# Thermal dissociation of F₂ in a hot source gas: response to pressure, temperature and dilution

## The question

Pure fluorine is in equilibrium, $\mathrm{F_2\rightleftharpoons 2F}$, at a total pressure $p_0$ = 1 atm and a temperature $T_0$ = 1400 K. The dissociated fraction $\alpha$ is the fraction of the supplied molecules that have split into atoms. In which direction, and by how much, does $\alpha$ move under each of the following changes, made one at a time?

1. The pressure is halved at fixed temperature.
2. The temperature is raised by 50 K at fixed pressure.
3. The temperature is raised by the same amount in a sealed rigid vessel.
4. One argon atom per supplied molecule is added at fixed temperature and total pressure.
5. The same argon is added at fixed temperature and volume.
6. The dissociation energy is made larger by 0.05 eV at fixed temperature and pressure.
7. The pressure is halved by passing the gas through an adiabatic throttle.

Finally, how far does a low source pressure reduce the temperature, and the heat, needed for half dissociation?

## The model

The hot gas of a remote plasma source is treated as an ideal mixture in chemical equilibrium at a single temperature. The model contains no electrons, ions or wall reactions. Pressures are written as $P=p/p^\circ$, with the standard pressure $p^\circ$ = 1 bar, and $k$ is Boltzmann's constant.

The atomic mass is $m$ = 19 amu. The remaining parameters are assumed round values, so all numerical results are those of this model of fluorine.

- The molecule is a classical rigid rotor with symmetry number 2 and an assumed bond length $r$ = 0.14 nm, in one nondegenerate electronic state.
- It vibrates harmonically with an assumed quantum $\varepsilon_v$ = 0.11 eV.
- Its dissociation energy, counted from the vibrational ground level, is assumed to be $D_0$ = 1.6 eV.
- The atom has two levels, with assumed degeneracies $g_0$ = 4 and $g_1$ = 2 and an assumed separation $\varepsilon_s$ = 0.05 eV.

Nuclear spin contributes the same factor to a molecule and to two atoms, and is left out.

## The equilibrium and its response coefficient

### Composition

Each supplied molecule yields $1-\alpha$ molecules and $2\alpha$ atoms, or $1+\alpha$ particles in all. The partial pressures are $p_{\mathrm F}=2\alpha p/(1+\alpha)$ and $p_{\mathrm{F_2}}=(1-\alpha)p/(1+\alpha)$. The law of mass action for ideal gases then reads

$$K_p=\frac{p_{\mathrm F}^2}{p_{\mathrm{F_2}}\,p^\circ}=\frac{4\alpha^2P}{1-\alpha^2},\tag{1}$$

and its solution is

$$\alpha=\sqrt{\frac{K_p}{K_p+4P}}.\tag{2}$$

Half dissociation, $\alpha=1/2$, occurs at $K_p=4P/3$.

### Equilibrium constant

With the molecular ground level as the zero of energy, the partition functions per unit volume are

$$z_{\mathrm F}=\left(\frac{2\pi mkT}{h^2}\right)^{3/2}q_s\,e^{-D_0/2kT},\qquad z_{\mathrm{F_2}}=\left(\frac{4\pi mkT}{h^2}\right)^{3/2}\frac{T}{2\theta}\,\frac{1}{1-e^{-\varepsilon_v/kT}},$$

where $q_s=g_0+g_1e^{-\varepsilon_s/kT}$ and $\theta=\hbar^2/(kmr^2)$. The chemical potentials are $\mu_i=kT\ln[p_i/(kTz_i)]$. Setting $\mu_{\mathrm{F_2}}=2\mu_{\mathrm F}$ gives $K_p=(kT/p^\circ)\,z_{\mathrm F}^2/z_{\mathrm{F_2}}$, or

$$K_p(T)=\frac{kT}{p^\circ}\left(\frac{\pi mkT}{h^2}\right)^{3/2}\frac{2\theta}{T}\,q_s^2\left(1-e^{-\varepsilon_v/kT}\right)e^{-D_0/kT}.\tag{3}$$

The enthalpies per particle follow from $H_i=kT+kT^2\,d\ln z_i/dT$:

$$H_{\mathrm F}=\tfrac12D_0+\tfrac52kT+u_s,\qquad H_{\mathrm{F_2}}=\tfrac72kT+u_v.$$

Here $u_s=g_1\varepsilon_se^{-\varepsilon_s/kT}/q_s$ is the mean electronic energy of the atom, and $u_v=\varepsilon_v/(e^{\varepsilon_v/kT}-1)$ is the mean vibrational energy of the molecule. Differentiating Eq. (3) gives the van 't Hoff relation

$$\eta\equiv\frac{d\ln K_p}{d\ln T}=\frac{\Delta H}{kT},\qquad \Delta H=2H_{\mathrm F}-H_{\mathrm{F_2}}=D_0+\tfrac32kT+2u_s-u_v.\tag{4}$$

Since $u_v<kT$, the reaction enthalpy $\Delta H$ exceeds $D_0$, and $K_p$ rises monotonically with temperature.

### Response

Equation (2) depends on pressure and temperature through the single ratio $K_p/P$. Its differential is

$$d\alpha=s\,(d\ln K_p-d\ln P),\qquad s=\tfrac12\,\alpha(1-\alpha^2).\tag{5}$$

The coefficient $s$ vanishes at $\alpha=0$ and at $\alpha=1$. Because $ds/d\alpha=(1-3\alpha^2)/2$, it has its maximum, $1/(3\sqrt3)$, at $\alpha=1/\sqrt3$.

In the starting state, marked by the subscript 0, Eqs. (2)–(5) give

- $K_{p,0}$ = 3.05 and $\alpha_0$ = 0.656;
- $\Delta H_0$ = 1.73 eV and $\eta_0$ = 14.4;
- $s_0$ = 0.187, close to the maximum of 0.192.

By Eqs. (4) and (5), a small relative rise in temperature acts as strongly as a relative fall in pressure $\eta_0$ times as large. Each estimate below holds the response coefficients at their starting values, and each calculation solves the equilibrium condition in full.

## The seven changes

### 1. Half the pressure

**Reasoning.** Halving both partial pressures at fixed composition halves the quotient $p_{\mathrm F}^2/p_{\mathrm{F_2}}$. More molecules must split to restore Eq. (1), so $\alpha$ rises. Equation (5) gives $\delta\alpha\approx s_0\ln2$ = 0.130. This is an overestimate, because $\alpha_0>1/\sqrt3$ and $s$ therefore decreases as $\alpha$ grows.

**Calculation.** Equation (2) at $P_0/2$ gives $\alpha$ = 0.775, a rise of 0.120. For $4P\ll K_p$ the response saturates, with $1-\alpha\approx2P/K_p$. At 1 Torr and $T_0$ the undissociated fraction is 8.72 × 10⁻⁴.

The atom pressure moves in the opposite direction. Let $p_r=p_{\mathrm F}+p_{\mathrm{F_2}}$ be the pressure of the reacting species. Equation (1) gives

$$p_{\mathrm F}+\frac{p_{\mathrm F}^2}{K_p\,p^\circ}=p_r.\tag{6}$$

The left side increases with $p_{\mathrm F}$, so lowering $p_r$ at fixed temperature lowers the atom pressure while raising the dissociated fraction.

### 2. Heating at fixed pressure

**Reasoning.** Dissociation absorbs enthalpy, so heating raises $K_p$ and with it $\alpha$. The relative temperature change of 3.6% is multiplied by $\eta_0$, and the estimate is $\delta\alpha\approx s_0\eta_0\,\delta T/T_0$ = 0.096.

**Calculation.** At 1450 K, Eq. (3) gives $K_p$ = 5.01. Equation (2) then gives $\alpha$ = 0.744, a rise of 0.088.

### 3. Heating in a sealed vessel

**Reasoning.** At fixed volume the pressure rises, both because the gas is hotter and because it contains more particles:

$$P=P_0\,\frac{T}{T_0}\,\frac{1+\alpha}{1+\alpha_0}.$$

The higher pressure opposes dissociation, so the rise of $\alpha$ is smaller than in case 2. Substitution into Eq. (1) gives

$$\frac{\alpha^2}{1-\alpha}=B,\qquad B=\frac{K_p(T)\,(1+\alpha_0)\,T_0}{4P_0T},\tag{7}$$

and logarithmic differentiation gives

$$d\alpha=\frac{\alpha(1-\alpha)}{2-\alpha}\,(\eta-1)\,d\ln T.$$

Relative to heating at fixed pressure, the response is multiplied by $(1-1/\eta)\cdot2/(2+\alpha-\alpha^2)$. Both factors are below 1, and their product in the starting state is 0.836. The estimate is $\delta\alpha\approx$ 0.080.

**Calculation.** The positive root of Eq. (7) is $\alpha=\tfrac12(\sqrt{B^2+4B}-B)$ = 0.730, a rise of 0.075. The pressure in the vessel reaches 1.08 atm.

### 4. Argon at fixed total pressure

**Reasoning.** Argon is taken to be an inert ideal gas, so it does not appear in the mass-action quotient. With $\nu$ argon atoms per supplied molecule, the reacting species have the pressure

$$p_r=p\,\frac{1+\alpha}{1+\alpha+\nu}.$$

Dilution therefore acts as a pressure reduction and raises $\alpha$. For $\nu=1$ the pressure $p_r$ stays above $p/2$, since the fluorine already supplies more than one particle per molecule. The effect is thus smaller than in case 1. Evaluating $p_r$ at $\alpha_0$ gives $\delta\alpha\approx s_0\ln[1+\nu/(1+\alpha_0)]$ = 0.088.

**Calculation.** Replacing $P$ by $p_r/p^\circ$ in Eq. (1) gives

$$K_p=\frac{4\alpha^2P}{(1-\alpha)(1+\alpha+\nu)}.\tag{8}$$

This is a quadratic equation in $\alpha$, with the positive root

$$\alpha=\frac{\sqrt{K_p^2\nu^2+4K_p(1+\nu)(K_p+4P)}-K_p\nu}{2(K_p+4P)}.$$

For $\nu=1$ it gives $\alpha$ = 0.737, a rise of 0.081. By Eq. (6) the atom pressure falls.

### 5. Argon at fixed volume

**Reasoning.** At fixed temperature and volume, added argon leaves the partial pressures of F and F₂ unchanged. It also leaves $K_p$ unchanged. The mixture is still in equilibrium, and the predicted change is zero.

**Calculation.** The total pressure becomes $P=P_0(1+\alpha+\nu)/(1+\alpha_0)$. The factor $1+\alpha+\nu$ cancels in Eq. (8), which reduces to Eq. (7) at $T=T_0$, with the root $\alpha_0$. The total pressure rises to 1.60 atm with no change in dissociation.

### 6. A stronger bond

**Reasoning.** In Eq. (3), $D_0$ enters through the Boltzmann factor, so $\delta\ln K_p=-\delta D_0/kT_0$ = −0.414. The dissociated fraction falls, by the estimate $\delta\alpha\approx-s_0\,\delta D_0/kT_0$ = -0.077.

**Calculation.** The equilibrium constant becomes 2.02, and Eq. (2) gives $\alpha$ = 0.577. An increase of 3.1% in the assumed dissociation energy thus lowers the dissociated fraction by 12% of its value.

### 7. Half the pressure through an adiabatic throttle

The flow is taken to be steady, with no heat exchange, no shaft work and no change of kinetic energy, and equilibrium is restored downstream. The enthalpy per supplied molecule,

$$H=H_{\mathrm{F_2}}(T)+\alpha\,\Delta H(T),\tag{9}$$

is then conserved.

**Reasoning.** The lower pressure favours dissociation, but the enthalpy for breaking bonds now comes from the gas itself. The gas cools, $K_p$ falls, and $\alpha$ rises less than in case 1. Define the dimensionless heat capacity at fixed composition, $C=k^{-1}(\partial H/\partial T)_\alpha$. The condition $dH=0$ becomes $C\,d\ln T=-\eta\,d\alpha$, and Eq. (5) turns into

$$d\alpha=-\frac{s}{1+s\eta^2/C}\,d\ln P.\tag{10}$$

In the starting state $C_0$ = 4.85, and the denominator is 8.95. Dividing the estimate of case 1 by this number gives $\delta\alpha\approx$ 0.0145. The accompanying temperature drop is estimated as $T_0\eta_0\,\delta\alpha/C_0$ = 60 K.

**Calculation.** Inserting Eqs. (2) and (3) into Eq. (9) and solving for the temperature at $P_0/2$ gives 1342 K, a drop of 58 K. The dissociated fraction rises by 0.0140. Throttling down to 1 Torr gives 983 K and $\alpha$ = 0.758, against 0.999 when the temperature is held at $T_0$.

### Comparison

| Change | Estimated $\delta\alpha$ | Calculated $\delta\alpha$ | $\alpha$ | $p_{\mathrm F}$ (atm) |
|---|---|---|---|---|
| Starting state | – | – | 0.656 | 0.792 |
| 1. Half pressure, fixed $T$ | +0.130 | +0.120 | 0.775 | 0.437 |
| 2. Heating, fixed $p$ | +0.096 | +0.088 | 0.744 | 0.853 |
| 3. Heating, fixed volume | +0.080 | +0.075 | 0.730 | 0.914 |
| 4. Argon, fixed $p$ | +0.088 | +0.081 | 0.737 | 0.538 |
| 5. Argon, fixed volume | 0 | 0 | 0.656 | 0.792 |
| 6. Stronger bond | -0.077 | -0.079 | 0.577 | 0.731 |
| 7. Half pressure, fixed $H$ | +0.0145 | +0.0140 | 0.669 | 0.401 |

Each nonzero estimate has the sign of the calculated change and lies within a tenth of it. Heating raises both the dissociated fraction and the atom pressure. In cases 1, 4 and 7 the fraction rises while the atom pressure falls.

## Half dissociation at low source pressure

**Reasoning.** The temperature of half dissociation in pure fluorine satisfies $K_p(T_{1/2})=4P/3$. Since $K_p$ increases with temperature, $T_{1/2}$ falls with falling pressure, at the rate

$$\frac{d\ln T_{1/2}}{d\ln P}=\frac{1}{\eta(T_{1/2})}.$$

Integrating Eq. (4) with $\Delta H$ held at $\Delta H_0$ gives $\ln(K_p/K_{p,0})\approx\eta_0(1-T_0/T)$, and hence

$$T_{1/2}\approx\frac{T_0}{1+\eta_0^{-1}\ln\left(3K_{p,0}/4P\right)}.\tag{11}$$

Each decade of pressure reduction adds $\ln10/\eta_0$ = 0.160 to the denominator.

At $\alpha=1/2$ each supplied molecule yields one atom. For a steady flow fed with undissociated gas at $T_{\mathrm{in}}$ = 300 K, the heat required per atom is, by Eq. (9),

$$Q=H_{\mathrm{F_2}}(T_{1/2})-H_{\mathrm{F_2}}(T_{\mathrm{in}})+\tfrac12\Delta H(T_{1/2}).\tag{12}$$

Lowering the pressure reduces the heat spent on warming the gas, but $Q$ stays above $D_0/2$ as long as $T_{1/2}>T_{\mathrm{in}}$.

**Calculation.** The table compares Eq. (11) with the root of $K_p(T)=4P/3$ found from Eq. (3), and gives $Q$ at that root.

| Pressure | Estimated $T_{1/2}$ (K) | Calculated $T_{1/2}$ (K) | $Q$ (eV) |
|---|---|---|---|
| 1 atm | 1325 | 1325 | 1.24 |
| 100 Torr | 1169 | 1168 | 1.18 |
| 10 Torr | 1031 | 1029 | 1.12 |
| 1 Torr | 922 | 919 | 1.07 |
| 0.1 Torr | 834 | 830 | 1.04 |

The estimate agrees with the calculated temperature to within 1% in every row. From 100 Torr downward, each further decade lowers $T_{1/2}$ by less than the one before. Going from 1 atm to 1 Torr lowers the temperature needed for half dissociation by 406 K, or 31%. The heat per atom falls by the smaller proportion of 13%, because its largest part, $D_0/2$ = 0.80 eV, is independent of pressure.

The dissociated fraction $\alpha$ of pure fluorine, from Eqs. (2) and (3), is plotted against temperature at each of the five pressures in the table. As the pressure falls, the rise becomes steeper and moves to lower temperature, with the crossing of $\alpha=1/2$ shifting from 1325 K at 1 atm to 830 K at 0.1 Torr. At $T_0$ = 1400 K the gas at 1 atm is on the steep part of its curve, whereas at 10 Torr and below it is almost fully dissociated.

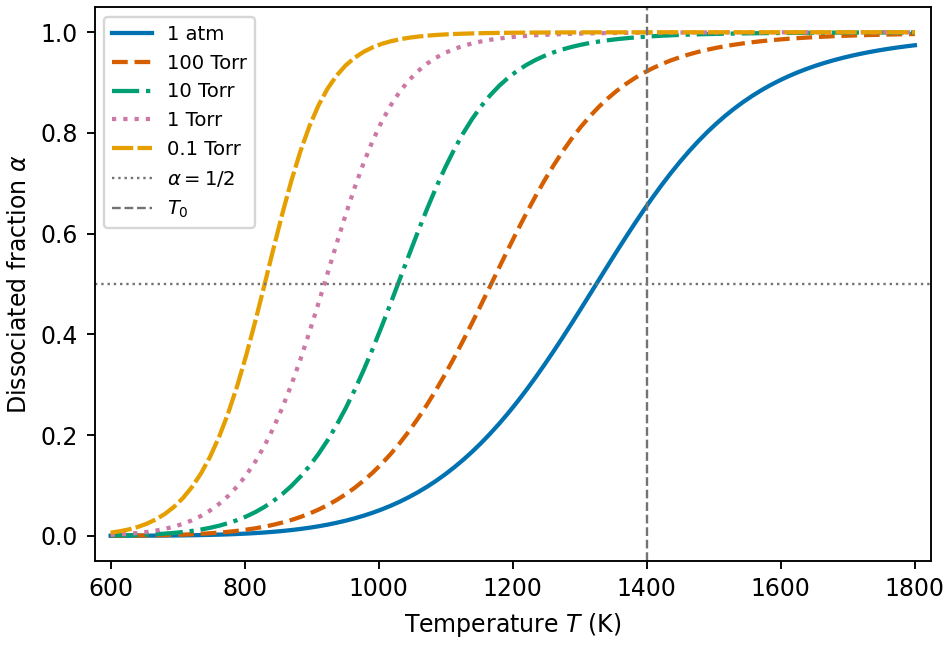

